## Effective threshold of a nanosheet under two gate grains

### Problem

An n-channel nanosheet is a rectangle of length $L$ and width $W$. Two gate grains lie side by side: their boundary runs straight from drain to source. Each grain covers both faces of its part of the sheet. Grain 1 is $W_1=$ 20 nm wide and grain 2 is $W_2=$ 40 nm wide, with $W=W_1+W_2$. The assumed local thresholds are $V_1=$ 250 mV and $V_2=$ 350 mV. The temperature is $T=$ 300 K and the assumed subthreshold factor is $m=$ 1.1.

The sheet conductance is local and has a common prefactor $G_0$:

$$G(\mathbf r)=G_0\,e^{[V_G-V(\mathbf r)]/v},\qquad v=\frac{mk_BT}{q}.$$

The gate voltage $V_G$ keeps both parts below threshold. The drain bias $V_D>0$ is small enough for linear response. The side edges carry no current across them. The effective threshold $V_{\rm eff}$ is that of a uniform sheet with the same $L$, $W$, $G_0$ and current.

(a) Find $V_{\rm eff}$.
(b) Find it when the grains lie one after the other along the current, with the same area fractions.
(c) Find the ratio of the two currents.

### Solution

**Result.** With $\langle\cdot\rangle$ the mean over the sheet area, every pattern $V(\mathbf r)$ obeys

$$-v\ln\langle e^{-V/v}\rangle\;\le\;V_{\rm eff}\;\le\;v\ln\langle e^{V/v}\rangle .$$

Stripes along the current reach the lower bound, and stripes across it reach the upper bound. Arrangement (a) is the first case and (b) the second.

**Proof.** Let $x$ run from drain ($x=0$) to source ($x=L$). The quasi-Fermi potential $\phi$ falls from $V_D$ to $0$. Put $\mathbf E=-\nabla\phi$ and $\mathbf J=G\mathbf E$, with $\nabla\cdot\mathbf J=0$. Integration by parts gives the power

$$\int \mathbf J\cdot\mathbf E\,dA=IV_D .$$

Every cross-section carries $I$, so $\int J_x\,dA=IL$. The Cauchy–Schwarz inequality gives

$$(IL)^2\le\int G\,dA\int\frac{J^2}{G}\,dA=\langle G\rangle WL\,IV_D .$$

Every line along $x$ has the drop $V_D$, so $\int E_x\,dA=V_DW$ and

$$(V_DW)^2\le\int\frac{dA}{G}\int GE^2\,dA=\langle G^{-1}\rangle WL\,IV_D .$$

Hence $G_{\rm eff}=IL/(WV_D)$ satisfies

$$\langle G^{-1}\rangle^{-1}\le G_{\rm eff}\le\langle G\rangle .$$

Inserting $G_{\rm eff}=G_0e^{(V_G-V_{\rm eff})/v}$ and taking logarithms gives the stated bounds. For stripes along $x$, the uniform field $E_x=V_D/L$ solves the problem and gives $G_{\rm eff}=\langle G\rangle$. For stripes across $x$, $J_x$ is uniform and the resistances add, so $G_{\rm eff}=\langle G^{-1}\rangle^{-1}$.

**Numbers.** The slope voltage is $v=$ 28.4 mV. Let $f=W_1/W=$ 0.333 and $u=(V_2-V_1)/v=$ 3.52.

(a) Side by side:

$$V_{\rm eff}^{(a)}=V_1-v\ln\!\left[f+(1-f)e^{-u}\right]=\text{280 mV}.$$

Grain 1 carries the fraction $f/[f+(1-f)e^{-u}]=$ 0.944 of the current.

(b) One after the other:

$$V_{\rm eff}^{(b)}=V_1+v\ln\!\left[f+(1-f)e^{u}\right]=\text{339 mV}.$$

The area mean of the threshold, 317 mV, lies between the two values.

The area fraction $f$ of grain 1 is varied from 0 to 1 in the plot of $V_{\rm eff}$ for both arrangements, with $V_1=$ 250 mV, $V_2=$ 350 mV, $T=$ 300 K and $m=$ 1.1 held fixed. The two curves meet only at the ends, where one grain covers the whole sheet; in between, the side-by-side threshold lies below the area mean and the other above it. A small share of the low-threshold grain already lowers $V_{\rm eff}$ strongly when it lies along the current, but hardly at all when it lies across it.

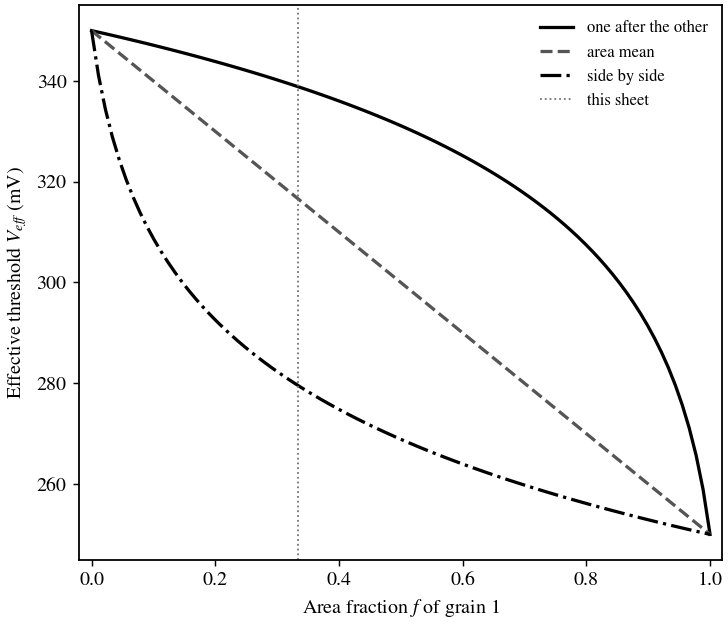

(c) At equal $V_G$ and $V_D$, multiplying the two brackets gives

$$\frac{I^{(a)}}{I^{(b)}}=e^{(V_{\rm eff}^{(b)}-V_{\rm eff}^{(a)})/v}=1+4f(1-f)\sinh^2\frac u2=\text{8.04}.$$

Turning the grain boundary from along the current to across it therefore raises the threshold of this model sheet by 59.3 mV, at unchanged grain areas.